# Exponential-to-linear elongation of a wire fed by its sidewalls

**Student:** I have gold-catalysed InAs wires of radius 30 nm that start from stubs of length 100 nm. If the sidewalls feed the tip, a longer wire collects more and grows faster. Why should that ever stop?

**Lecturer:** Because an adatom can be lost on the way. Let $n(z,t)$ be the indium adatom density on the sidewall at height $z$, $D$ the diffusion coefficient and $\tau$ the lifetime against desorption. Then

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial z^2}-\frac{n}{\tau}+J,\qquad \lambda=\sqrt{D\tau}.$$

The base reflects, so $\partial n/\partial z=0$ at $z=0$. The gold particle is a perfect sink, so $n=0$ at $z=L$. Nothing reaches the particle directly from the vapour. Each adatom delivered adds the volume $\Omega$ of one In–As pair, with arsenic freely available. The radius $R$ stays constant, and $J$, $\lambda$ and $R$ are independent of one another.

**Student:** If $J$ is a net supply, you have subtracted desorption twice.

**Lecturer:** Here $J$ is the rate per sidewall area at which adatoms are created, before the loss $n/\tau$. If you drop the loss term, the steady balance sends everything to the tip: $dL/dt=2\Omega JL/R$. That is your ever-faster wire, and it has no linear regime.

## Which groups matter?

**Student:** With so many parameters, can I scale anything?

**Lecturer:** Count them. The quantities $L,L_0,\lambda,R,\Omega J,t,\tau$ contain two dimensions, length and time, so there are five dimensionless groups. Define

$$T=\frac{R}{2\Omega J},\quad \ell=\frac{L}{\lambda},\quad \ell_0=\frac{L_0}{\lambda},\quad s=\frac tT,\quad \varepsilon=\frac{\tau}{T}.$$

The fifth group, $R/\lambda$, drops out. To see this, put $n=J\tau u$ and $z=\lambda x$:

$$\varepsilon\frac{\partial u}{\partial s}=\frac{\partial^2u}{\partial x^2}-u+1,\qquad \frac{d\ell}{ds}=-\left.\frac{\partial u}{\partial x}\right|_{x=\ell}.$$

The second equation is the volume balance $\pi R^2\,dL/dt=2\pi R\,\Omega\,(-D\,\partial n/\partial z)_{z=L}$. The radius has been absorbed into $T$.

**Student:** And $\varepsilon$?

**Lecturer:** First take $\varepsilon\to0$ at fixed $\ell$ and $s$, the quasi-steady limit. The boundary conditions give

$$u=1-\frac{\cosh x}{\cosh\ell},\qquad \frac{d\ell}{ds}=\tanh\ell .$$

Separating variables, $\int\coth\ell\,d\ell=\int ds$, so

$$\boxed{\frac{dL}{dt}=\frac{2\Omega J\lambda}{R}\tanh\frac L\lambda,\qquad \sinh\frac L\lambda=\sinh\frac{L_0}{\lambda}\,e^{2\Omega Jt/R}.}$$

## Short and long wires

**Student:** Show me the exponential, with its error.

**Lecturer:** Expand $\ell=\operatorname{arsinh}(e^s\sinh\ell_0)$ in $\ell_0$ at fixed $s$:

$$L=L_0e^s\left[1-\frac{\ell_0^2}{6}\left(e^{2s}-1\right)+\dots\right].$$

The correction is small when $\ell_0e^s\ll1$, which means that the final length, as well as the stub, must be short compared with $\lambda$.

**Student:** Then a wire with $L_0=0$ never starts.

**Lecturer:** In this model it does not: $L=0$ is a stationary solution, since there is no sidewall and no direct supply. It is unstable, because a small length grows as $e^{t/T}$.

For the other end, use $\operatorname{arsinh}X=\ln 2X+1/(4X^2)+\dots$ at large $X$:

$$L=\lambda\left[s+\ln(2\sinh\ell_0)+\frac{e^{-2s}}{4\sinh^2\ell_0}+\dots\right].$$

The rate tends to $v_\infty=\lambda/T=2\Omega J\lambda/R$. The late line extrapolates back to $L=0$ at

$$t_d=-T\ln(2\sinh\ell_0)=T\left[\ln\frac{\lambda}{2L_0}-\frac{\ell_0^2}{6}+\dots\right],$$

where the second form holds for $\ell_0\ll1$. The delay is positive if $\sinh\ell_0<1/2$.

**Student:** Where is the crossover? "Somewhere near $\lambda$" is vague.

**Lecturer:** Choose a criterion. The two limiting rates, $L/T$ and $\lambda/T$, are equal at $L=\lambda$. For $L_0<\lambda$ this length is reached at

$$t_\times=T\ln\frac{\sinh1}{\sinh\ell_0}.$$

There the actual rate is 0.762 of $v_\infty$. Alternatively, take the greatest acceleration. From $d^2\ell/ds^2=\tanh\ell\,(1-\tanh^2\ell)$, the maximum lies at $\tanh^2\ell=1/3$, or $\sinh\ell=1/\sqrt2$. That gives $L=$ 0.658 $\lambda$. Both criteria scale with $\lambda$ and differ in the prefactor.

The growth rate $dL/dt$, in units of $v_\infty$, is plotted against $L/\lambda$ in the quasi-steady limit; in this scaling no other parameter remains to be fixed. It follows $L/T$ while the wire is short and levels off at $v_\infty$ when the wire is long. Around $L=\lambda$, where the two limits cross, the full law runs visibly below both.

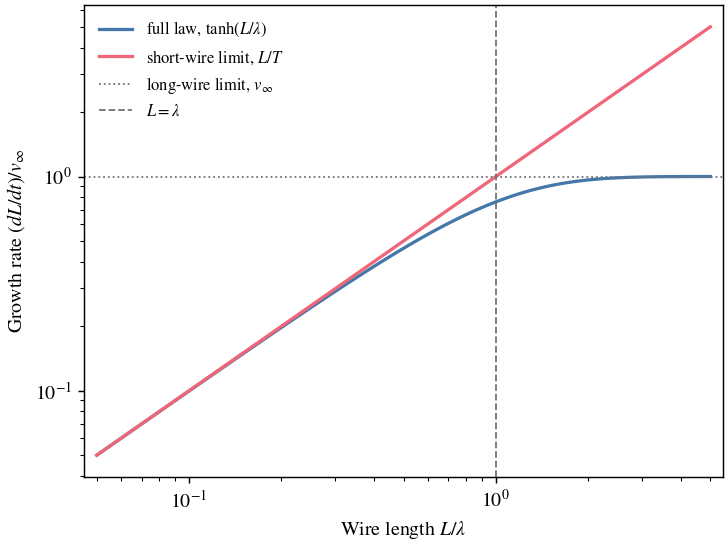

## Turning one knob at a time

**Student:** I can change the flux, the radius, the time, the stub or the diffusion length. Must I redo this five times?

**Lecturer:** No. At fixed $\lambda$ and $L_0$, the quantities $t$, $J$, $\Omega$ and $1/R$ enter through $s$. When $s$ is small,

$$L=L_0+\lambda s\tanh\ell_0\left[1+\frac{s}{2\cosh^2\ell_0}+\dots\right].$$

So low flux, short time and large radius share one limit. High flux, long time and small radius share the late line, provided that $\varepsilon$ stays small.

For $\lambda$ or $L_0$, hold $s$ fixed. If $\ell_0\ll e^{-s}$, the exponential law applies. If $\ell_0\gg1$,

$$L=L_0+\lambda s-\lambda e^{-2\ell_0}\left(1-e^{-2s}\right)+\dots$$

The leading forms $L_0e^s$ and $L_0+\lambda s$ meet at

$$\lambda_\times=L_0\,\frac{e^s-1}{s}.$$

Read it as a crossover in $\lambda$ at given $L_0$, or solve it for $L_0$ at given $\lambda$.

| Raised alone | Low limit of $L$ | High limit of $L$ | Crossover |
|---|---|---|---|
| $t$, $J$, $\Omega$ or $1/R$ | $L_0+\lambda s\tanh\ell_0$ | $\lambda[s+\ln(2\sinh\ell_0)]$ | $s=t_\times/T$, for $L_0<\lambda$ |
| $\lambda$ | $L_0+\lambda s$ | $L_0e^s$ | $\lambda=\lambda_\times$ |
| $L_0$ | $L_0e^s$ | $L_0+\lambda s$ | $L_0=\lambda s/(e^s-1)$ |

**Student:** The late rate goes as $1/R$. So I may plot length against $1/R$ and expect a line through the origin.

**Lecturer:** Check the local exponent at fixed time and stub length:

$$p=-\frac{\partial\ln L}{\partial\ln R}=\frac{s\tanh\ell}{\ell}.$$

In the exponential regime $p\to s$, which can exceed 1. On the late line $p\to s/[s+\ln(2\sinh\ell_0)]$, which tends to 1 as $s\to\infty$. If $\sinh\ell_0<1/2$, it approaches 1 from above. The delay also depends on $R$, and that spoils your proportionality at finite time.

**Student:** Do differences between stubs die out?

**Lecturer:** Differentiate the solution at fixed $s$:

$$\frac{\partial L}{\partial L_0}=\frac{\tanh\ell}{\tanh\ell_0}\longrightarrow\coth\ell_0\quad(s\to\infty).$$

A small initial difference is amplified, then frozen at a finite multiple.

## Can the flux rise without limit?

**Student:** You set $\varepsilon=0$, but $\varepsilon=2\Omega J\tau/R$ grows with the flux. Your high-flux limit undermines itself.

**Lecturer:** So restore the time derivative for a long wire growing steadily. Let $y=\ell-x$ be the scaled distance below the tip and $v=d\ell/ds$ the scaled speed. A profile $u(y)$ moving with the tip obeys

$$\varepsilon v\,u'=u''-u+1,\qquad u(0)=0,\qquad u'(0)=v.$$

The bounded solution is $u=1-e^{-ky}$ with $k>0$ and $\varepsilon vk=1-k^2$. The tip condition gives $v=k$, hence

$$\frac{dL}{dt}=\frac{v_\infty}{\sqrt{1+\varepsilon}}.$$

For small $\varepsilon$ the factor is $1-\varepsilon/2+\dots$. For large $\varepsilon$ it is $\varepsilon^{-1/2}[1-1/(2\varepsilon)+\dots]$, and the rate becomes

$$\frac{dL}{dt}\to\frac{\lambda}{\sqrt{T\tau}}=\sqrt{\frac{2\Omega JD}{R}}.$$

The lifetime has cancelled: the tip advances before desorption limits the collection. The scaling changes from $J/R$ to $\sqrt{J/R}$ around $\tau=T$, or $R=2\Omega J\tau$.

## Numbers for the wires

**Student:** Now put in my 30 nm radius and 100 nm stubs.

**Lecturer:** We need three model parameters. I assume $\lambda=$ 1000 nm, $\Omega J=$ 0.05 nm/s and $\tau=$ 0.001 s. The resulting lengths and times belong to this model wire.

The time scale is $T=$ 300 s. The initial rate is 0.332 nm/s and the late quasi-steady rate is $v_\infty=$ 3.33 nm/s. The acceleration peaks at $L=$ 658 nm after 586 s. The wire reaches $L=\lambda$ after $t_\times=$ 739 s, and the late line has the delay $t_d=$ 482 s.

| Time (s) | $L$, full law (nm) | $L_0e^{t/T}$ (nm) | $v_\infty(t-t_d)$ (nm) |
|---|---|---|---|
| 300 | 269 | 272 | −608 |
| 600 | 685 | 739 | 392 |
| 1200 | 2400 | 5460 | 2390 |
| 1800 | 4390 | 4.03 × 10⁴ | 4390 |

**Student:** The first entry in the last column is negative.

**Lecturer:** That time is earlier than $t_d$, so the late line has not yet crossed zero. Use the short-wire expansion there: with its correction it gives 268.9 nm, against 269.0 nm from the full law. At 1200 s, the late expansion with its correction gives 2400.6 nm, against 2400.5 nm.

**Student:** Does my assumed diffusion length count as large or small?

**Lecturer:** That depends on the growth time. At 600 s, $\lambda_\times=$ 319 nm, so the assumed $\lambda$ lies on the large side. At 1200 s, $\lambda_\times=$ 1340 nm, and the same $\lambda$ lies on the small side.

At 1200 s the radius exponent is $p=$ 1.64, steeper than inverse proportionality. A small difference in stub length has by then been multiplied by 9.87.

**Student:** And the quasi-steady assumption?

**Lecturer:** Here $\varepsilon=$ 3.33 × 10⁻⁶, so the late rate is lowered by a fraction 1.67 × 10⁻⁶. At the assumed flux and lifetime, the change to square-root scaling would require $R=$ 1.00 × 10⁻⁴ nm, far below your wire radius. These wires therefore pass from exponential to linear growth on the scale $\lambda$, with the clock set by $R/(2\Omega J)$.